**Conventions.** A sensitive box has edges $a$, $b$ and depth $c$, with $c$ along the chip normal. A uniform parallel ion beam makes the angle $\theta$ with that normal, $0<\theta<\pi/2$, and lies in the $a$–$c$ plane. Tracks are straight lines of zero width. The fluence $\Phi$ counts ions per area perpendicular to the beam. $A(l)$ is the area, also perpendicular to the beam, through which ions have a path longer than $l$ inside the box.

## Problem 1: Path length across the box

Let $\tan\theta<a/c$. Find the path length in the box for each track of the beam.

**Solution.** Let the box occupy $0\le x\le a$ and $0\le z\le c$ in the tilt plane, with $z$ pointing into the chip. The beam direction is $(\sin\theta,\cos\theta)$, so each track has a fixed transverse coordinate

$$t=x\cos\theta-z\sin\theta .$$

On the track, $x=(t+z\sin\theta)/\cos\theta$. The condition $0\le x\le a$ becomes

$$-\frac{t}{\sin\theta}\le z\le\frac{a\cos\theta-t}{\sin\theta}.$$

Together with $0\le z\le c$ this bounds the depth interval in the box. A depth interval $\Delta z$ corresponds to a path $\Delta z/\cos\theta$. For every track that meets the box, therefore,

$$\ell(t)=\frac{1}{\cos\theta}\left[\min\left(c,\frac{a\cos\theta-t}{\sin\theta}\right)-\max\left(0,-\frac{t}{\sin\theta}\right)\right].$$

Since $a\cos\theta>c\sin\theta$, there are three ranges:

| Range of $t$ | Path $\ell(t)$ |
|---|---|
| $-c\sin\theta\le t\le 0$ | $(c+t/\sin\theta)/\cos\theta$ |
| $0\le t\le a\cos\theta-c\sin\theta$ | $c/\cos\theta$ |
| $a\cos\theta-c\sin\theta\le t\le a\cos\theta$ | $(a\cos\theta-t)/(\sin\theta\cos\theta)$ |

The profile is a trapezoid: two ramps of width $c\sin\theta$ enclose a plateau of height $c/\cos\theta$.

## Problem 2: Area with path greater than $l$

Find $A(l)$ for $\tan\theta<a/c$, and check it against the volume of the box.

**Solution.** Take $0<l<c/\cos\theta$. The whole plateau counts, with width $a\cos\theta-c\sin\theta$. On the first ramp, $\ell(t)>l$ requires

$$t>-c\sin\theta+l\sin\theta\cos\theta,$$

which leaves the width $c\sin\theta-l\sin\theta\cos\theta$. The other ramp has the same slope in magnitude and leaves the same width. The path does not depend on the position along $b$, so the summed width is multiplied by $b$:

$$\boxed{A(l)=b\left[a\cos\theta+c\sin\theta-2l\sin\theta\cos\theta\right],\qquad 0<l<\frac{c}{\cos\theta}}$$

For $l\ge c/\cos\theta$ the area is zero.

*Check.* The path length integrated over the beam area is the volume, and it also equals $\int_0^\infty A(l)\,dl$. Here

$$\int_0^{c/\cos\theta}A\,dl=b\left[ac+c^2\tan\theta-c^2\tan\theta\right]=abc .$$

## Problem 3: Steep tilt

Find $A(l)$ for $\tan\theta>a/c$.

**Solution.** Exchanging the two axes of the tilt plane swaps $a$ with $c$ and $\sin\theta$ with $\cos\theta$. The condition $\tan\theta>a/c$ then turns into the condition of Problem 2. The bracket in $A(l)$ is unchanged by the swap, while the longest path becomes $a/\sin\theta$. Hence

$$A(l)=b\left[a\cos\theta+c\sin\theta-2l\sin\theta\cos\theta\right],\qquad 0<l<\frac{a}{\sin\theta},$$

and $A(l)=0$ for $l\ge a/\sin\theta$. In a steep tilt the longest tracks run from side wall to side wall, and their length is set by $a$ instead of $c$.

## Problem 4: Comparison with the effective-LET rule

An ion creates $n$ electron–hole pairs per unit path, with $n$ constant along the track and proportional to the linear energy transfer (LET). The node collects all pairs made inside the box and none from outside. An ion causes one upset if it makes more than $N_c$ pairs in the box.

The effective-LET rule replaces $n$ by $n_{\rm eff}=n/\cos\theta$ and the fluence by $\Phi\cos\theta$. It then equates the corrected cross-section to the one at normal incidence for $n_{\rm eff}$. Find the ratio of the true corrected cross-section to the rule's value.

**Solution.** An upset needs a path longer than $l_c=N_c/n$. The expected number of upsets is $\Phi A(l_c)$, so the corrected cross-section is

$$\sigma=\frac{\Phi A(l_c)}{\Phi\cos\theta}=\frac{A(l_c)}{\cos\theta}.$$

Define

$$u=\frac{N_c}{n_{\rm eff}\,c}=\frac{l_c\cos\theta}{c}.$$

At normal incidence every track through the box has length $c$. The rule therefore predicts $\sigma=ab$ for $u<1$ and zero for $u\ge1$.

For $\tan\theta<a/c$ and $0<u<1$, inserting $l_c=uc/\cos\theta$ into $A$ gives

$$\boxed{R=\frac{\sigma}{ab}=1+\frac{c}{a}\tan\theta\,(1-2u)}$$

The rule would require $R=1$, which corresponds to the projected width $a\cos\theta$ of the top face. By Problem 2, tracks that enter through the side wall ($t<0$) add the width $c\sin\theta\,(1-u)$. Tracks that enter through the top face but are too short remove the width $c\sin\theta\,u$. Three consequences follow.

- For $u<1/2$ the rule underestimates the cross-section, because the added area exceeds the removed area.
- For $u>1/2$ it overestimates the cross-section, because the removed area exceeds the added area. At $u=1/2$ the two cancel.
- Since $|1-2u|<1$, the departure obeys $|R-1|<(c/a)\tan\theta$, and it approaches this bound as $u\to0$ or $u\to1$. To keep the departure within $\varepsilon$ for every $u$ between 0 and 1, one needs $(c/a)\tan\theta\le\varepsilon$. A small $c/a$ must thus be judged together with $\tan\theta$.

For $\tan\theta>a/c$ the same expression for $R$ holds while $l_c<a/\sin\theta$, that is, for $u<(a/c)\cot\theta$. Between $(a/c)\cot\theta$ and 1 the true cross-section is zero, although the rule predicts $ab$.

## Problem 5: Elongated register node, tilted along each axis

A model register node has an assumed length $s=$ 2400 nm, width $w=$ 800 nm and depth $c=$ 400 nm. Its assumed threshold is $N_c=$ 25000 pairs. Three model ions have assumed pair densities of 50, 100 and 200 per nm. The beam is tilted by 50°, first in the plane of the long axis and the normal, then in the plane of the short axis and the normal. Find the corrected cross-sections relative to $sw$.

**Solution.** In the first tilt the edge $a$ is $s$, and in the second it is $w$. Here $\tan\theta=$ 1.19, while $w/c=$ 2 and $s/c=$ 6. Both tilts therefore satisfy $\tan\theta<a/c$, and

$$R_s=1+\frac{c}{s}\tan\theta\,(1-2u),\qquad R_w=1+\frac{c}{w}\tan\theta\,(1-2u).$$

| $n$ (1/nm) | $l_c$ (nm) | $u$ | $R_s$ (long axis) | $R_w$ (short axis) | Rule |
|---|---|---|---|---|---|
| 50 | 500 | 0.803 | 0.879 | 0.638 | 1 |
| 100 | 250 | 0.402 | 1.039 | 1.117 | 1 |
| 200 | 125 | 0.201 | 1.119 | 1.356 | 1 |

Each row has one effective LET but two cross-sections. Their difference is

$$R_w-R_s=c\tan\theta\,(1-2u)\left(\frac1w-\frac1s\right).$$

Because $w<s$, the short-axis tilt gives the smaller cross-section for $u>1/2$, as in the first row, and the larger one for $u<1/2$, as in the other two. The departure from the rule is $s/w=$ 3 times as large for the short-axis tilt. The bound $(c/a)\tan\theta$ is 0.199 for the long axis and 0.596 for the short axis.

The line for the short-axis tilt falls more steeply than the one for the long-axis tilt, and both cross the rule's value at $u=1/2$. Plotted are $R_s$ and $R_w$ against $u$ in the range $0<u<1$, for a fixed tilt of 50° and the node dimensions $s=$ 2400 nm, $w=$ 800 nm and $c=$ 400 nm.

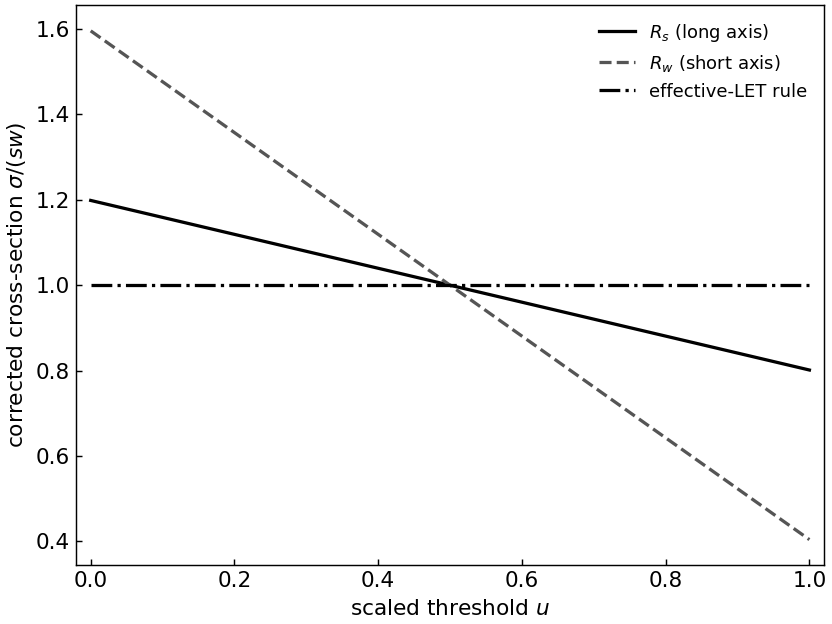

## Problem 6: The same node at a steep tilt

The tilt is raised to 70°, and a model ion with an assumed density of 25 pairs per nm is used. Find the corrected cross-section for each tilt axis and compare it with the rule.

**Solution.** The required path is $l_c=$ 1000 nm, and $u=$ 0.855. Since $u<1$, the rule predicts $\sigma=sw=$ 1.92 × 10⁶ nm² for both axes.

*Long axis.* Now $\tan\theta=$ 2.75, which is below $s/c$. The longest path is $c/\cos\theta=$ 1170 nm, longer than $l_c$. The boxed ratio of Problem 4 applies with $a=s$:

$$R_s=1+\frac{c}{s}\tan\theta\,(1-2u).$$

It gives $R_s=$ 0.675, so $\sigma=$ 1.30 × 10⁶ nm².

*Short axis.* Here $\tan\theta>w/c$, so Problem 3 applies with $a=w$. The longest path is $w/\sin\theta=$ 851 nm, shorter than $l_c$. No track makes enough pairs, and $\sigma=0$.

With the same ion, tilt angle and effective LET, the model node upsets when tilted along its long axis and does not upset when tilted along its short axis. The cosine correction contains neither $s$ nor $w$ separately, so it cannot reproduce this difference. The tilted cross-section must be calculated from $A(l_c)$ with the edge that lies in the tilt plane.